QUESTION

I am modelling a KrF resist stack with a graded silicon oxynitride layer under the resist. In the model, the layer's real index equals that of the resist at every depth. Its extinction coefficient is zero at the top and rises linearly with depth, so there is no index step where the light enters. The calculated reflectance still does not vanish, even when the layer is thick enough to absorb everything. What sets the remaining value, and how do I choose the slope and thickness for a given target?

ANSWER

The slope of the extinction jumps from zero to g at the top of the layer, and this kink reflects. For a slow ramp that absorbs the light before it ends,

R → [λg/(8πn²)]².

The five problems below derive this, show that the kink is responsible, and apply the result to your stack.

Conventions. Light of vacuum wavelength λ travels along +z, into the wafer, at normal incidence. The time factor is exp(−iωt), and k = 2π/λ. All media are planar, isotropic and nonmagnetic. The resist fills z < 0 and has the real index n. In the layer the complex index is N(z) = n + iκ(z), with κ = gz and g > 0 for 0 < z < d. R = |r|² is the reflectance seen from inside the resist, and the resist's own upper surface is left out. A prime means d/dz.

PROBLEM 1. An equation for the local reflection

The field obeys E″ + k²N²E = 0. Define Y = E′/(ikE) and ρ = (N − Y)/(N + Y). Find the equation for ρ(z) and write r as an integral over the layer.

Solution. Differentiating Y and using the wave equation gives

Y′ = ik(N² − Y²).

The quotient rule gives

ρ′ = (2N′Y − 2NY′)/(N + Y)².

Since 1 − ρ² = 4NY/(N + Y)², the first term is N′(1 − ρ²)/(2N). In the second, N² − Y² = (N − Y)(N + Y), so it equals −2ikNρ. Hence

ρ′ = −2ikNρ + (N′/2N)(1 − ρ²).

Let φ(z) = k∫₀ᶻ N dt. Multiplying by exp(2iφ) turns the left side and the first term on the right into one derivative:

(ρ e^(2iφ))′ = (N′/2N)(1 − ρ²) e^(2iφ).

E and E′ are continuous, so Y is continuous. N is continuous at z = 0 as well, so r = ρ(0). Integration from 0 to d gives

r = ρ(d) e^(2iφ(d)) − ∫₀ᵈ (N′/2N)(1 − ρ²) e^(2iφ) dz.   (A)

The first term is the return from the bottom. The second collects the reflection from the gradient.

PROBLEM 2. The slow-ramp limit

Below z = d let the index stay at N(d), so that no wave returns from there. Show that r tends to λg/(8πn²) when ε = g/(kn²) tends to zero and kgd² tends to infinity.

Solution. Below d there is a downgoing wave with Y = N, so ρ(d) = 0. In the ramp N′ = ig, |N| ≥ n, and

φ = k(nz + igz²/2),  |e^(2iφ)| = exp(−kgz²).

Step 1: ρ is small throughout the layer. Formula (A), started at a depth z instead of 0, contains the damping factor exp[−kg(t² − z²)] for t > z. This is at most exp[−kg(t − z)²]. Let M be the largest |ρ| between z and d. The Gaussian integral ∫₀^∞ exp(−kgy²) dy = ½√(π/(kg)) then gives

M ≤ δ(1 + M²),  δ = (g/2n) · ½√(π/(kg)) = √(πε)/4.

For δ < 1/2 this inequality excludes the values of M between the two roots of M = δ(1 + M²). M is zero at the bottom and changes continuously as z moves upward, so it stays at or below the smaller root, which is at most 2δ. Thus |ρ| ≤ 2δ, and the ρ² part of (A) contributes at most δ(2δ)² = 4δ³, which is of order ε^(3/2).

Step 2: the remaining integral. It is

−(ig/2)∫₀ᵈ e^(2iφ)/N dz.

Because (e^(2iφ))′ = 2ikN e^(2iφ), integration by parts gives

∫₀ᵈ e^(2iφ)/N dz = i/(2kn²) + e^(2iφ(d))/(2ikN(d)²) + (g/k)∫₀ᵈ e^(2iφ)/N³ dz.

The first term comes from the top of the ramp. Multiplied by −ig/2, it gives g/(4kn²) = ε/4. The second comes from the end of the ramp, and its contribution to r is at most (ε/4)exp(−kgd²). The third contributes at most (√π/4)ε^(3/2), by the same Gaussian integral.

Adding the bounds,

|r − ε/4| ≤ (ε/4)exp(−kgd²) + (√π/4 + π^(3/2)/16) ε^(3/2).

Divided by ε/4, the right side tends to zero in the stated limit. Therefore

r → ε/4 = g/(4kn²) = λg/(8πn²),

R → R₀ = [λg/(8πn²)]².

The two premises have separate roles. Small ε makes the ramp slow, and large kgd² removes the light before the ramp ends.

PROBLEM 3. Is it really the kink?

Keep the slope g deep in the layer, but let it build up smoothly over a length ℓ:

κ′(z) = g(1 − e^(−z/ℓ)),  κ(0) = 0.

Find R for g → 0 at fixed ℓ, again with complete absorption before the layer ends.

Solution. First check that ρ² still drops out. The extinction grows with depth and satisfies κ(y) ≥ g(y − ℓ). The damping integral of Problem 2 is therefore at most ℓ + ½√(π/(kg)). Multiplied by g/(2n), this is of order √g, so |ρ| is again of order √g and the ρ² term is of order g^(3/2).

What remains is −(i/2)∫ (κ′/N) e^(2iφ) dz. Split κ′ into g and −g e^(−z/ℓ), and write K = 2kn = 4πn/λ.

• The constant part is integrated by parts as before. To leading order its integral is (g/n)(i/K).

• The exponential part has an integrable envelope, so the limit N → n may be taken under the integral. The result is −(g/n) ℓ/(1 − iKℓ).

The sum of the two brackets is

i/K − ℓ/(1 − iKℓ) = i/[K(1 − iKℓ)].

Multiplying by −ig/(2n) gives

r → [g/(2nK)]/(1 − iKℓ) = (ε/4)/(1 − iKℓ),

R → R₀/(1 + K²ℓ²).

For ℓ → 0 the sharp ramp returns. For Kℓ = 1 the reflectance is halved, and for larger Kℓ it falls further, although the slope deep in the layer is still g. The leading reflection therefore belongs to the abrupt start of the slope.

PROBLEM 4. Full solution of the linear ramp on a substrate

Now end the ramp at d on a thick substrate of complex index Nₛ. Solve the wave equation without assuming that ε is small, and find the first correction to r = ε/4 for complete absorption.

Solution. Use q = N/n = 1 + igz/n as the variable. Since d/dz = (ig/n) d/dq, the wave equation becomes

d²E/dq² = (q²/ε²)E.

Two independent solutions are

D(q) = √q K_¼(−q²/2ε),  U(q) = √q K_¼(q²/2ε),

where K_ν is the modified Bessel function of the second kind. From K_ν(w) ≈ √(π/2w) e^(−w) at large |w|, D varies as exp(q²/2ε) and is damped with depth, so it is the downgoing wave. U is the upgoing one. Their derivatives simplify to

ε dD/dq = q^(3/2) K_¾(−q²/2ε),  ε dU/dq = −q^(3/2) K_¾(q²/2ε).

Inside the layer the argument of −q² lies between −π and 0, so principal values apply. At the top it reaches −π, where

K_ν(−x) means e^(iπν)K_ν(x) + iπI_ν(x),  x = 1/(2ε).

Write E = D + βU. The definition of Y gives Y/n = ε(dE/dq)/E. At the substrate Y = Nₛ. With S = Nₛ/n and q taken at z = d, this yields

β = [qK_¾(−q²/2ε) − S K_¼(−q²/2ε)] / [S K_¼(q²/2ε) + qK_¾(q²/2ε)].

At the top q = 1, and

r = (E − ε dE/dq)/(E + ε dE/dq).

For a ramp that continues until the wave has vanished, β = 0 and

r = [K_¼(−x) − K_¾(−x)]/[K_¼(−x) + K_¾(−x)].

Now insert the large-argument series

K_ν(w) ∝ 1 + (4ν² − 1)/(8w) + (4ν² − 1)(4ν² − 9)/(128w²) + …

with w = −1/(2ε). The ratio K_¾/K_¼ becomes 1 − ε/2 − 3ε²/8 + …, so

r = (ε/4)[1 + ε + O(ε²)],  R = R₀[1 + 2ε + O(ε²)].

This confirms the limit of Problem 2 by a separate route. The closed form gives |r|/(ε/4) = 1.352 at ε = 0.2 and 1.056 at ε = 0.05.

PROBLEM 5. The KrF stack

Take λ = 248 nm. Let the resist and the idealised oxynitride share the assumed real index n = 1.8. The substrate is a model absorber with assumed index Nₛ = 1.6 + 3.6i. The target is R₀ = 10⁻⁴. Require the damping factor for the amplitude, down to the substrate and back, to be η = 10⁻⁴.

(a) Which slope meets the target in the slow-ramp limit?
(b) How thick must the layer be?
(c) What does the full solution give?
(d) What does rounding the kink gain?

Solution.

(a) Solving the limit formula for the slope,

g = 8πn²√R₀/λ = 0.00328 per nm.

The ramp parameter is ε = 4√R₀ = 0.0400.

(b) The round-trip amplitude factor is exp(−kgd²). Setting it equal to η gives

d = √[ln(1/η)/(kg)].

With g from part (a), kg = 4k²n²√R₀, so

d = (λ/4πn) √[ln(1/η)/√R₀] = 333 nm.

The extinction coefficient at the bottom is gd = 1.09.

At fixed η, n and λ, the thickness varies as R₀^(−1/4). A target 16 times lower needs a slope 4 times smaller and a layer twice as thick.

(c) At the substrate the local reflection amplitude is

ρ(d) = [N(d) − Nₛ]/[N(d) + Nₛ],  |ρ(d)| = 0.434.

If the ρ² term in (A) is dropped, the substrate adds an amplitude of size |ρ(d)|η = 4.34 × 10⁻⁵. The kink amplitude is √R₀ = 0.0100.

The plot below shows [√R₀ + |ρ(d)|exp(−kgd²)]², the estimated reflectance when these two amplitudes add in phase, against thickness for the slope from (a) and for a quarter of it, with λ, n and Nₛ held fixed. Each curve falls as the substrate return is absorbed and then levels off at its own kink limit, 10⁻⁴ or 6.25 × 10⁻⁶. The gentler slope reaches its lower limit only in a thicker layer, and beyond the marked thicknesses extra depth gains almost nothing.

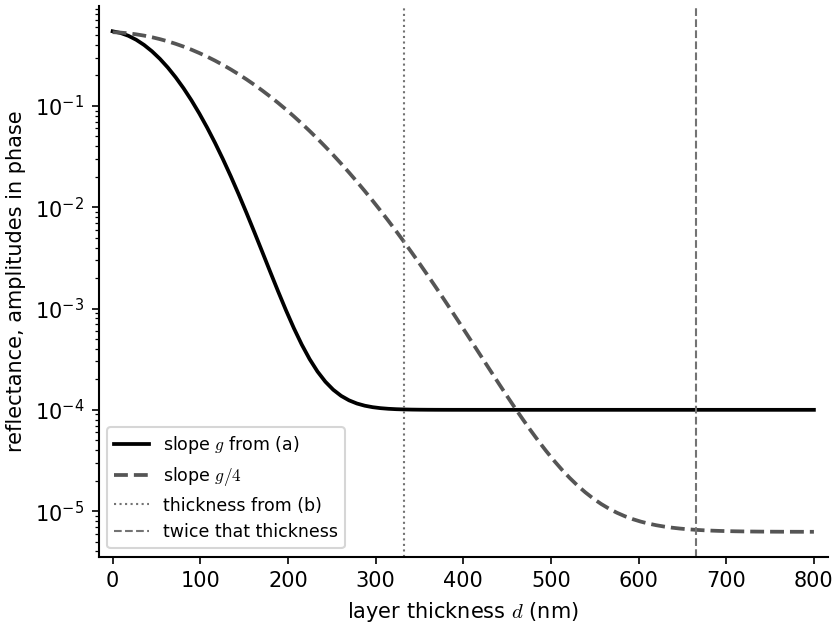

The full formula of Problem 4, with the substrate included, gives

R = 1.08 × 10⁻⁴.

This is 8.1 percent above the target. The correction 2ε alone accounts for 8.0 percent. The rest comes from higher powers of ε and from the substrate.

(d) By Problem 3, a rounding length

ℓ = 1/K = λ/(4πn) = 11.0 nm

halves the leading-order reflectance at the same deep slope, from 10⁻⁴ to 5.00 × 10⁻⁵. The layer must still absorb the light before it ends.

For your model, then, matching the real index and starting the extinction at zero removes the step in N but leaves a step in its slope. That step sets the limit

R₀ = [λg/(8πn²)]².

A smaller g lowers it at the price of thickness, and a rounded start lowers it at the same g.